# Reading the width of an absorption edge

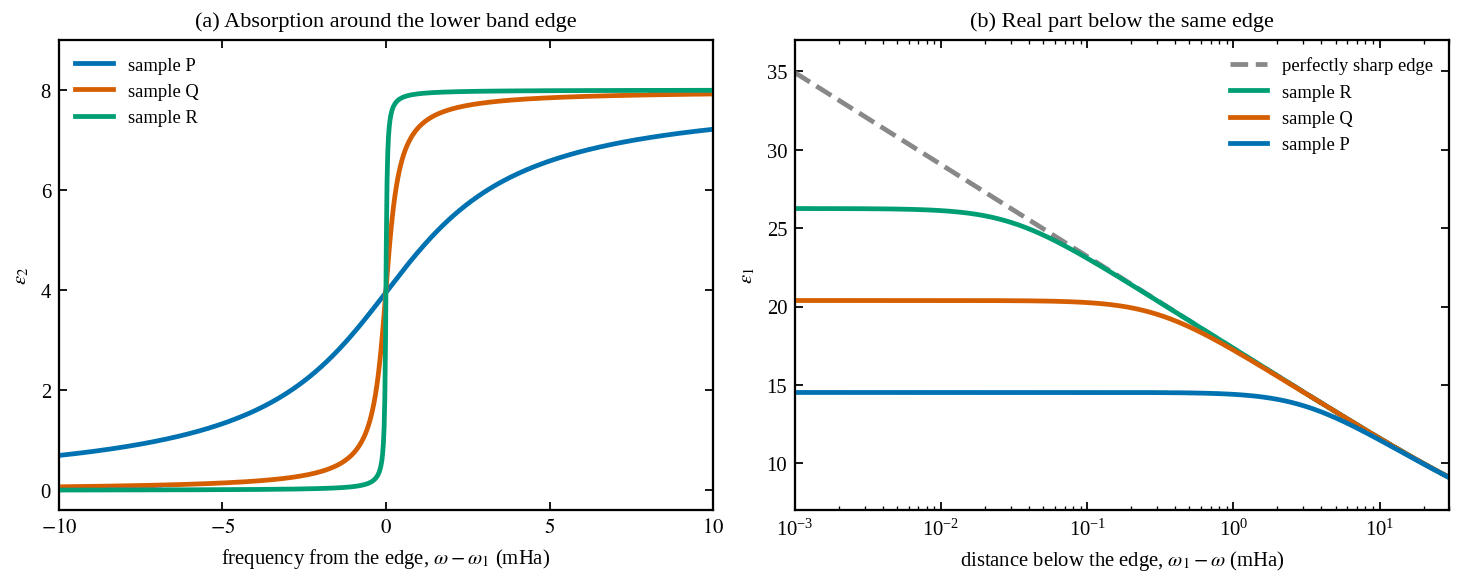

The curves are calculated for a model medium, not a real material. Its absorption $\varepsilon_2$ jumps from 0 to a constant $A$ at the frequency $\omega_1$. In the three samples, a finite lifetime smears this jump with a Lorentzian of half-width $\eta$. The real part $\varepsilon_1$ follows from the absorption by causality.

**1. How large is $\eta$ in sample P?**

Smearing a step with a Lorentzian gives, near the edge,

$$\varepsilon_2\approx A\left[\frac12+\frac1\pi\arctan\frac{\omega-\omega_1}{\eta}\right].$$

The arctangent equals $\mp\pi/4$ at $\omega-\omega_1=\mp\eta$, so the curve passes a quarter and three quarters of the step there. With $A=8$, find where the blue curve in (a) reaches 2 and 6. Half the horizontal distance between these points is $\eta$, about 3 mHa.

**2. Sample R is too steep for that method. Can panel (b) give its width?**

Yes. At a distance $d$ below a sharp edge, $\varepsilon_1$ contains the term $-(A/\pi)\ln d$. Smearing replaces $d$ by $\sqrt{d^2+\eta^2}$, so right at the edge $\eta$ plays the part of the distance. Extend the flat part of the teal curve to the right until it meets the dashed line, then drop to the axis: that position is $\eta$.

As a check, the step from the blue plateau up to the teal one equals the dashed line's change over two decades. R's width must therefore be a hundredth of P's.

**3. Suppose panel (a) were lost. Could you still find the height $A$ of the absorption step?**

The slope of the dashed line holds it. Each factor of ten in $d$ changes $\varepsilon_1$ by $s=(A/\pi)\ln 10$, so $A\approx1.36\,s$. Between $10^{-3}$ and $10^{-1}$ mHa the line falls from about 35 to 23.2, which gives $s\approx5.9$ and $A\approx8.0$. A slope in the real part has measured a jump in the absorption.

**4. You can measure only at 5 mHa below the edge. Which panel tells you more about the width of sample Q?**

Compare the orange curve in both panels. In (b) it has merged with the sharp-edge line; in (a), at $-5$ mHa, it still stands visibly above the teal curve. Expanding for $\eta\ll d$ shows why:

$$\varepsilon_2\approx\frac{A}{\pi}\frac{\eta}{d},\qquad \text{drop in }\varepsilon_1\approx\frac{A}{2\pi}\left(\frac{\eta}{d}\right)^2 .$$

The absorption responds in first order, the real part only in second. For $\eta=0.3$ mHa these are about 0.15 and 0.005, so the weak absorption tail is the better witness. Using it this way relies on the smearing being Lorentzian, since another line shape would leave a different tail.